## Model and result

I take one electron of effective mass $\mu$ in an isotropic three-dimensional parabolic dot of frequency $\omega$, with a neutral impurity fixed at the centre. In this model the impurity has no Coulomb tail, no internal state and no coupling to spin. I describe it by its s-wave scattering length $a$, with the sign convention that, without the dot, the zero-energy scattering solution outside the impurity is proportional to $1-a/r$. The zero-range interaction is the pseudopotential

$$V\psi=\frac{2\pi\hbar^2a}{\mu}\,\delta^3(\mathbf r)\,\frac{\partial}{\partial r}\,(r\psi).$$

From here on I measure lengths in units of $b=\sqrt{\hbar/(\mu\omega)}$ and energies in units of $\hbar\omega$, and I write $x=a/b$. The Hamiltonian becomes

$$H=H_0+2\pi x\,\delta^3(\mathbf r)\,\frac{\partial}{\partial r}\,r,\qquad H_0=-\tfrac12\nabla^2+\tfrac12r^2. \tag{1}$$

States of $H_0$ with angular momentum $l\ge1$ vanish at the origin as $r^l$ and are not shifted, so I work with s states. Their unperturbed energies are $E_n=2n+\tfrac32$, with $n=0,1,2,\dots$

The result to be derived has two parts. The s levels are the roots of

$$F(E)\equiv\frac{2\,\Gamma\!\left(\tfrac34-\tfrac E2\right)}{\Gamma\!\left(\tfrac14-\tfrac E2\right)}=\frac ba, \tag{2}$$

and the root that tends to $\tfrac32$ as $a\to0$ is

$$E=\frac32+\frac{2}{\sqrt\pi}\,\frac ab+\frac4\pi\,(1-\ln2)\left(\frac ab\right)^2+O\!\left(\frac{a^3}{b^3}\right). \tag{3}$$

The two coefficients are 1.128 and 0.3907. The second is the finite part of the divergent second-order sum for a bare delta function, in a sense that the second derivation makes precise.

## Route 1: the radial equation with a boundary condition

### The condition at the origin

For $r>0$ the pseudopotential vanishes, and $u=r\psi$ obeys

$$-\tfrac12u''+\tfrac12r^2u=Eu. \tag{4}$$

This equation is regular at $r=0$, so each solution has a Taylor series there and

$$\psi=\frac{u(0)}{r}+u'(0)+O(r).$$

Because $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$, the kinetic energy acting on $\psi$ produces the term $2\pi u(0)\,\delta^3(\mathbf r)$. The operator $\partial_r r$ removes the $1/r$ part of $\psi$ and leaves $u'(0)$ at the origin, so the pseudopotential produces $2\pi x\,u'(0)\,\delta^3(\mathbf r)$. The remaining terms of the Schrödinger equation are locally integrable functions. The two delta terms must therefore cancel, which gives the Bethe–Peierls condition

$$u(0)+x\,u'(0)=0. \tag{5}$$

Without the dot and at zero energy, $u$ is linear in $r$, and (5) makes it proportional to $r-x$. Then $\psi\propto1-x/r$, so the parameter in the pseudopotential is the scattering length with the stated sign.

### The solution that decays

I put $u=e^{-r^2/2}h(r)$ and $p=\tfrac12-E$. Equation (4) turns into

$$h''-2rh'-2ph=0. \tag{6}$$

For $p>0$ I try the integral

$$h_p(r)=\frac1{\Gamma(p)}\int_0^\infty t^{p-1}e^{-t^2-2rt}\,dt.$$

Applied to the integrand, the operator in (6) gives

$$\left(4t^2+4rt-2p\right)t^{p-1}e^{-t^2-2rt}=-2\,\frac{\partial}{\partial t}\left(t^pe^{-t^2-2rt}\right).$$

The bracket on the right vanishes at both ends of the range, so $h_p$ solves (6). At large $r$ the integral is governed by small $t$, and Watson's lemma gives $h_p\sim(2r)^{-p}$.

The level near $E=\tfrac32$ has $p$ near $-1$, where the integral diverges, so I need a continuation in $p$. Integrating the same total derivative term by term gives

$$h_p=2r\,h_{p+1}+2(p+1)\,h_{p+2}.$$

Repeated use of this recurrence extends $h_p$ to an entire function of $p$. It carries the behaviour $h_p\sim(2r)^{-p}$ along, and (6) continues to hold by the identity theorem. Thus $u=e^{-r^2/2}h_p$ is square integrable for every real $E$. Reduction of order gives the second solution as $u\int dr/u^2$, which grows as $e^{r^2/2}$ times a power and is excluded.

At $r=0$ the integrals for $h_p$ and its derivative are gamma functions. With the duplication formula $\Gamma(\tfrac p2)\Gamma(\tfrac{p+1}2)=2^{1-p}\sqrt\pi\,\Gamma(p)$ they read

$$h_p(0)=\frac{\Gamma(\tfrac p2)}{2\Gamma(p)}=\frac{2^{-p}\sqrt\pi}{\Gamma(\tfrac{p+1}2)},\qquad h_p'(0)=-\frac{\Gamma(\tfrac{p+1}2)}{\Gamma(p)}=-\frac{2^{1-p}\sqrt\pi}{\Gamma(\tfrac p2)}.$$

The final forms are entire in $p$ and hold for the continued function too. The Gaussian factor has value one and slope zero at the origin, so

$$-\frac{u'(0)}{u(0)}=\frac{2\,\Gamma(\tfrac{p+1}2)}{\Gamma(\tfrac p2)}=\frac{2\,\Gamma(\tfrac34-\tfrac E2)}{\Gamma(\tfrac14-\tfrac E2)}.$$

By (5) the left side equals $1/x$, and this is (2). The poles of $F$ at $E=2n+\tfrac32$ return the unperturbed levels for $a\to0$. Its zeros at $E=2n+\tfrac12$ are the levels for $|a|\to\infty$.

### Expansion about the lowest pole

I set $E=\tfrac32+\varepsilon$ and take out the pole with $\Gamma(-\varepsilon/2)=-(2/\varepsilon)\,\Gamma(1-\varepsilon/2)$. Since $\Gamma(-\tfrac12)=-2\sqrt\pi$,

$$F=\frac{2}{\sqrt\pi\,\varepsilon}\,R(\varepsilon),\qquad R(\varepsilon)=\frac{\Gamma(1-\tfrac\varepsilon2)\,\Gamma(-\tfrac12)}{\Gamma(-\tfrac12-\tfrac\varepsilon2)}.$$

The function $R$ is analytic for $|\varepsilon|<2$, and $R(0)=1$. The eigenvalue condition is now

$$\varepsilon=y\,R(\varepsilon),\qquad y=\frac{2x}{\sqrt\pi}. \tag{7}$$

By the implicit function theorem it has a unique solution near $\varepsilon=0$, analytic in $y$ near $y=0$.

To expand $R$ I use the digamma function $\Psi=\Gamma'/\Gamma$, with $\gamma$ for Euler's constant. The recurrence $\Psi(s+1)=\Psi(s)+1/s$ and the values at $1$ and $\tfrac12$ give

$$\Psi(1)=-\gamma,\qquad \Psi(-\tfrac12)=2-\gamma-2\ln2,$$

$$\Psi'(1)=\frac{\pi^2}6,\qquad \Psi'(-\tfrac12)=\frac{\pi^2}2+4.$$

Hence $\ln R=\lambda\varepsilon-\kappa\varepsilon^2+O(\varepsilon^3)$, where

$$\lambda=\tfrac12\left[\Psi(-\tfrac12)-\Psi(1)\right]=1-\ln2,\qquad \kappa=\tfrac18\left[\Psi'(-\tfrac12)-\Psi'(1)\right]=\frac12+\frac{\pi^2}{24}.$$

I insert $R=1+\lambda\varepsilon+(\tfrac12\lambda^2-\kappa)\varepsilon^2+\dots$ into (7) and iterate:

$$\varepsilon=y+\lambda y^2+\left(\tfrac32\lambda^2-\kappa\right)y^3+O(y^4). \tag{8}$$

With $y=2x/\sqrt\pi$ the first two terms are those of (3). The third is the leading remainder, $C_3x^3$, with $C_3=8\pi^{-3/2}(\tfrac32\lambda^2-\kappa)$, which equals −1.106.

## Route 2: oscillator sums with a renormalised coupling

### The bare delta function

In this route I start from the eigenfunctions of $H_0$ and use neither the operator $\partial_r r$ nor the condition (5). The normalised s states are

$$\phi_n(r)=\frac{L_n^{1/2}(r^2)\,e^{-r^2/2}}{\pi^{3/4}\sqrt{c_n}},\qquad c_n=L_n^{1/2}(0)=\frac{\Gamma(n+\tfrac32)}{n!\,\Gamma(\tfrac32)},$$

where $L_n^{1/2}$ is a generalised Laguerre polynomial. At the origin $\phi_n(0)^2=\pi^{-3/2}c_n$. I also define $d_n=4^{-n}\binom{2n}{n}$. The binomial series then give, for $|z|<1$,

$$\sum_{n\ge0}c_nz^n=(1-z)^{-3/2},\qquad\sum_{n\ge0}d_nz^n=(1-z)^{-1/2},\qquad c_n=(2n+1)\,d_n. \tag{9}$$

Stirling's formula gives $d_n\sim(\pi n)^{-1/2}$ and $c_n=2\sqrt{n/\pi}+O(n^{-1/2})$.

For the bare interaction $2\pi x\,\delta^3(\mathbf r)$, Rayleigh–Schrödinger theory gives the first-order shift $2\pi x\,\phi_0(0)^2=2x/\sqrt\pi$. The second-order expression is

$$-(2\pi x)^2\sum_{n\ge1}\frac{\phi_0(0)^2\,\phi_n(0)^2}{2n}=-\frac4\pi\,x^2\sum_{n\ge1}\frac{c_n}{2n}. \tag{10}$$

Its terms fall as $n^{-1/2}$, so the sum diverges.

### A smeared interaction and its scattering length

I replace the delta function by a separable interaction of width $\sigma$, with $0<\sigma<1$ in units of $b$:

$$V_\sigma=g\,|\chi\rangle\langle\chi|,\qquad\chi(r)=(2\pi\sigma^2)^{-3/2}e^{-r^2/(2\sigma^2)}.$$

The profile $\chi$ has unit integral. Between smooth functions the matrix elements of $V_\sigma$ therefore tend to those of $g\,\delta^3(\mathbf r)$ as $\sigma\to0$.

I fix $g$ by requiring that $V_\sigma$, without the dot, have scattering length $x$. The Green function of $-\tfrac12\nabla^2$ is $1/(2\pi|\mathbf r-\mathbf r'|)$, so the zero-energy solution that tends to one at infinity satisfies

$$\psi(\mathbf r)=1-g\,\langle\chi|\psi\rangle\int\frac{\chi(r')\,d^3r'}{2\pi|\mathbf r-\mathbf r'|}.$$

At large $r$ this is $1-x/r$ with $x=g\langle\chi|\psi\rangle/(2\pi)$. Projecting the same equation on $\chi$ gives $\langle\chi|\psi\rangle=1/(1+gJ)$. Here $J$ is the expectation value of the Green function in $\chi$, which I evaluate with the Fourier transform $e^{-\sigma^2k^2/2}$ of the profile:

$$J=\int\frac{d^3k}{(2\pi)^3}\,\frac{2}{k^2}\,e^{-\sigma^2k^2}=\frac1{2\pi^{3/2}\sigma}.$$

Eliminating $\langle\chi|\psi\rangle$ gives the matching relation and its expansion at fixed $\sigma$:

$$\frac{2\pi}{g}=\frac1x-\frac1{\sqrt\pi\,\sigma},\qquad g=2\pi x+\frac{2\sqrt\pi}{\sigma}\,x^2+O(x^3). \tag{11}$$

The choice $g=2\pi x$ made in (10) thus omits a term of order $x^2$. That term enters the energy through first-order perturbation theory, at the same order in $x$ as the divergent sum, and I call its contribution the counterterm.

### Matrix elements in the dot

The Laguerre generating function is

$$\sum_{n\ge0}L_n^{1/2}(r^2)\,t^n=(1-t)^{-3/2}e^{-r^2t/(1-t)}.$$

I multiply it by $\chi\,e^{-r^2/2}$ and integrate over space, using $\int\chi\,e^{-\beta r^2}d^3r=(1+2\beta\sigma^2)^{-3/2}$ with $\beta=(1+t)/[2(1-t)]$. The result is

$$\left[1-t+\sigma^2(1+t)\right]^{-3/2}=(1+\sigma^2)^{-3/2}(1-qt)^{-3/2},\qquad q=\frac{1-\sigma^2}{1+\sigma^2}.$$

By (9) the coefficient of $t^n$ is $(1+\sigma^2)^{-3/2}c_nq^n$. With the normalisation of $\phi_n$,

$$|\langle\phi_n|\chi\rangle|^2=A\,c_nz^n,\qquad A=\frac{1}{\pi^{3/2}(1+\sigma^2)^3},\qquad z=q^2. \tag{12}$$

The smearing supplies a geometric convergence factor $z^n$. I abbreviate

$$w=\sqrt{1-z}=\frac{2\sigma}{1+\sigma^2}.$$

### Second order at fixed scattering length

At fixed $\sigma$ the operator $V_\sigma$ is bounded and the lowest level of $H_0$ is isolated and nondegenerate, so the perturbation series converges for small $|g|$. It begins

$$E=\frac32+gA-g^2A^2B+O(g^3),\qquad B=\sum_{n\ge1}\frac{c_nz^n}{2n}.$$

The last relation in (9) splits the summand through $c_n/(2n)=d_n+d_n/(2n)$. The first piece sums to $1/w-1$. For the second I integrate the series for $d_n$ and substitute $s=\sqrt{1-t}$:

$$\sum_{n\ge1}\frac{d_nz^n}{n}=\int_0^z\left[(1-t)^{-1/2}-1\right]\frac{dt}{t}=\int_w^1\frac{2\,ds}{1+s}=2\ln\frac2{1+w}. \tag{13}$$

Together they give

$$B=\frac1w-1+\ln\frac2{1+w}=\frac1{2\sigma}-(1-\ln2)+O(\sigma). \tag{14}$$

Now I insert $g$ from (11) and collect powers of $x$. The energy is $E=\tfrac32+C_1(\sigma)\,x+C_2(\sigma)\,x^2+O(x^3)$, with

$$C_1(\sigma)=\frac{2}{\sqrt\pi\,(1+\sigma^2)^3},\qquad C_2(\sigma)=\frac{2}{\pi\sigma(1+\sigma^2)^3}-\frac{4B}{\pi(1+\sigma^2)^6}. \tag{15}$$

The first term of $C_2$ is the counterterm, and the second is the smeared form of (10). They diverge as $+2/(\pi\sigma)$ and $-2/(\pi\sigma)$. The counterterm is odd in $\sigma$ and has no constant part, so the constant that survives is $-4/\pi$ times the constant in (14). Carrying the expansion one order further,

$$C_1(\sigma)=\frac2{\sqrt\pi}\left[1-3\sigma^2+O(\sigma^4)\right],\qquad C_2(\sigma)=\frac4\pi(1-\ln2)+\frac{12}{\pi}\,\sigma+O(\sigma^2). \tag{16}$$

The limit $\sigma\to0$ gives the coefficients of (3), obtained here without the eigenvalue equation (2). For three widths the two terms of $C_2$ are:

| $\sigma$ | Counterterm | Smeared sum term | $C_2(\sigma)$ |
|---|---|---|---|
| 0.1 | 6.1790 | -5.4725 | 0.7065 |
| 0.01 | 63.6429 | -63.2145 | 0.4284 |
| 0.001 | 636.6179 | -636.2234 | 0.3945 |
| limit $0$ | $+\infty$ | $-\infty$ | 0.3907 |

The term in $g^2$ is negative at every width, as second-order theory requires for a lowest level. The coefficient of $x^2$ is nevertheless positive, because $g$ is a nonlinear function of the scattering length and the counterterm outweighs the sum.

The same constant appears if I cut the bare sum off at $n=N$. Comparing coefficients in (9) gives $\sum_{n=0}^Nd_n=c_N$, and (13) at $z=1$ gives $\sum_{n\ge1}d_n/n=2\ln2$, with a tail of order $N^{-1/2}$. Therefore

$$\sum_{n=1}^N\frac{c_n}{2n}=2\sqrt{\frac N\pi}-(1-\ln2)+O(N^{-1/2}).$$

Dropping the term in $\sqrt N$ and inserting the rest into (10) gives $(4/\pi)(1-\ln2)\,x^2$.

### All orders

The separable form also yields the full spectrum. For $E$ different from every $E_n$, the Schrödinger equation reads $\psi=-g\,\langle\chi|\psi\rangle\,(H_0-E)^{-1}\chi$. Projecting on $\chi$ and inserting the oscillator states gives

$$\frac1g+\sum_{n\ge0}\frac{|\langle\phi_n|\chi\rangle|^2}{E_n-E}=0.$$

I write $E=\tfrac32+2\nu$, so that $E_n-E=2(n-\nu)$. With (11) and (12) the condition becomes

$$\frac1x=F_\sigma(E)\equiv\frac1{\sqrt\pi\,\sigma}-\frac1{\sqrt\pi\,(1+\sigma^2)^3}\sum_{n\ge0}\frac{c_nz^n}{n-\nu}. \tag{17}$$

The identity $2n+1=2(n-\nu)+(2\nu+1)$ separates the divergent part of the sum:

$$\sum_{n\ge0}\frac{c_nz^n}{n-\nu}=\frac2w+(2\nu+1)\,D(\nu,z),\qquad D(\nu,z)=\sum_{n\ge0}\frac{d_nz^n}{n-\nu}.$$

Since $2/w=(1+\sigma^2)/\sigma$,

$$F_\sigma(E)=\frac{1-(1+\sigma^2)^{-2}}{\sqrt\pi\,\sigma}-\frac{(2\nu+1)\,D(\nu,z)}{\sqrt\pi\,(1+\sigma^2)^3}. \tag{18}$$

The first term vanishes as $\sigma\to0$. The terms of $D$ fall as $n^{-3/2}$ even at $z=1$, so $D(\nu,z)\to D(\nu,1)$ uniformly on compact sets of $\nu$ that avoid the poles. For $\nu<0$ I use $1/(n-\nu)=\int_0^1t^{n-\nu-1}dt$ and obtain Euler's beta integral:

$$D(\nu,1)=\int_0^1t^{-\nu-1}(1-t)^{-1/2}\,dt=\frac{\sqrt\pi\,\Gamma(-\nu)}{\Gamma(\tfrac12-\nu)}.$$

The series and the ratio of gamma functions are both meromorphic in $\nu$, so they agree for positive $\nu$ as well. Finally $\Gamma(\tfrac12-\nu)=-\tfrac12(2\nu+1)\,\Gamma(-\tfrac12-\nu)$, and

$$\lim_{\sigma\to0}F_\sigma(E)=\frac{2\,\Gamma(-\nu)}{\Gamma(-\tfrac12-\nu)}=\frac{2\,\Gamma(\tfrac34-\tfrac E2)}{\Gamma(\tfrac14-\tfrac E2)}.$$

This is (2) again.

### Which level the series describes

Differentiating (17) and letting $\sigma\to0$ gives a convergent sum of one sign,

$$F'(E)=-\frac1{2\sqrt\pi}\sum_{n\ge0}\frac{c_n}{(n-\nu)^2}<0.$$

So $F$ falls from $+\infty$ to $-\infty$ between neighbouring poles. It does the same below the first pole, because Stirling's formula gives $F\sim\sqrt{-2E}$ as $E\to-\infty$. For each $a\ne0$ there is thus one root below $\tfrac32$ and one between each pair of neighbouring unperturbed levels.

For small negative $a$, the series (3) describes the lowest root. For positive $a$, the lowest root lies below the zero of $F$ at $E=\tfrac12$ and behaves as $-1/(2x^2)$ for small $x$. In ordinary units this is $-\hbar^2/(2\mu a^2)$, which is independent of $\omega$ and belongs to a state bound to the impurity. For small positive $a$, the series (3) therefore describes the second s level.

## Numbers for a model dot

I assume an effective mass of 0.1 electron masses and a confinement energy $\hbar\omega$ of 5 meV, which give an oscillator length $b$ of 12.3 nm. The four scattering lengths in the table are assumed too, so the shifts are those of the model. Each shift is measured from $\tfrac32\hbar\omega$.

| $a$ (nm) | $a/b$ | First order (meV) | Through second order (meV) | Root of (2) (meV) | Cubic term (meV) |
|---|---|---|---|---|---|
| −1 | −0.0810 | -0.45702 | -0.44420 | -0.44162 | 0.00294 |
| −0.5 | −0.0405 | -0.22851 | -0.22530 | -0.22496 | 0.00037 |
| 0.5 | 0.0405 | 0.22851 | 0.23171 | 0.23132 | -0.00037 |
| 1 | 0.0810 | 0.45702 | 0.46984 | 0.46657 | -0.00294 |

In each row the root lies above the first-order value, and the second-order term brings the estimate closer to it. The remaining difference agrees with the cubic term of (8) to within a fifth of that term. The cubic and quadratic terms have equal magnitude when $|a|/b$ is 0.353, so truncating at second order presupposes that $|a|/b$ is small compared with this value.

The second-order curve follows the root of (2) closely at small $|a|/b$, but has visibly left it at the marked values $a/b=\pm$0.353, lying above it for positive $a$ and below it for negative $a$. The plot shows the shift of the level that passes through $\tfrac32\hbar\omega$, together with the series (3) truncated at first and at second order. In units of $\hbar\omega$ the shift depends on $a/b$ alone, so the curves hold for any mass and confinement energy.

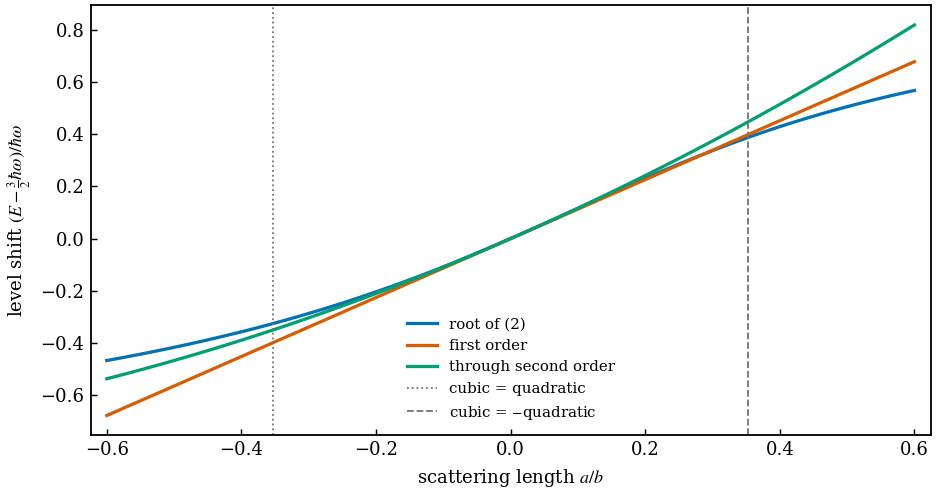

## What each route assumes

### Premises common to both

Both routes use a single particle with a constant isotropic mass, in a confinement that is harmonic and spherically symmetric. The impurity is static, sits at the minimum of the potential and acts in the s wave. Its scattering length is defined without the dot and is taken over unchanged into the dot. Neither derivation of (2) restricts the size or sign of $a/b$. Small $|a|/b$ enters with the expansion (3), together with the choice of the branch that passes through $E=\tfrac32$.

### Route 1

The first route takes zero range as its starting point. The oscillator equation is assumed to hold at every $r>0$, and the whole effect of the impurity is the condition (5), with an $a$ that does not depend on energy. Wave functions that diverge as $1/r$ are admitted; they are square integrable in three dimensions.

The mathematical inputs are square integrability at infinity, analytic continuation in $p$ and the implicit function theorem. No sum over states occurs, so completeness of the oscillator basis is not used and nothing has to be subtracted. The constant $1-\ln2$ arises as half the difference of two digamma values. Since the impurity has no length other than $a$ in this formulation, the route contains no information on corrections from a finite range.

### Route 2

The second route assumes completeness of the oscillator states and a particular interaction of finite width, the Gaussian of rank one. It also assumes that the same $g$ and the same profile act with and without the dot, and that the scattering length is held fixed as the width shrinks.

Holding $a$ fixed is essential. At fixed positive $g$, (11) gives $0<x<\sqrt\pi\,\sigma$, so the scattering length vanishes with the width. To keep a nonzero $x$ of either sign as $\sigma\to0$, the coupling has to become negative and tend to zero as $-2\pi^{3/2}\sigma$.

The matching relation also gives the words "finite part" their meaning. If I relabel the width by $1/\sigma=1/\sigma'+\eta$, with $\eta$ a constant, the constant term of $B$ in (14) changes by $\eta/2$. Discarding the pole in $\sigma'$ from the sum alone would then change the second-order coefficient by $-2\eta/\pi$. The counterterm changes by $+2\eta/\pi$ under the same relabelling, and the total is unaffected. The finite part in (3) is the one left after subtracting the free-space divergence fixed by (11).

There are two orders of limits in this route. The expansion of $g$ in (11) converges for $|x|<\sqrt\pi\,\sigma$, whereas the zero-range limit takes $\sigma\to0$ at fixed $x$. To compare them I write (17) as $\varepsilon=x\,[\varepsilon F_\sigma]$, with $\varepsilon=2\nu$. By (18) the bracket is analytic for $|\varepsilon|<2$ and converges uniformly on compact subsets to $\varepsilon F$, so its Taylor coefficients converge. Each coefficient of $\varepsilon$ as a series in $x$ is a polynomial in finitely many of them. Expanding in $x$ and removing the width therefore commute, order by order, and need no separate assumption.

Because it keeps the width, the second route also gives the conditions under which its own interaction reproduces (3). By (16), the leading changes to the two terms of the shift are $-6\sigma^2x/\sqrt\pi$ and $12\sigma x^2/\pi$. Both are small compared with the second-order term $(4/\pi)(1-\ln2)\,x^2$ when

$$\sigma^2\ll\frac{2(1-\ln2)}{3\sqrt\pi}\,\frac{|a|}{b}\qquad\text{and}\qquad\sigma\ll\frac{1-\ln2}{3}.$$

For the model dot with a scattering length of 1 nm, these conditions require the Gaussian width $\sigma b$ to be small compared with 1.19 nm and 1.26 nm respectively.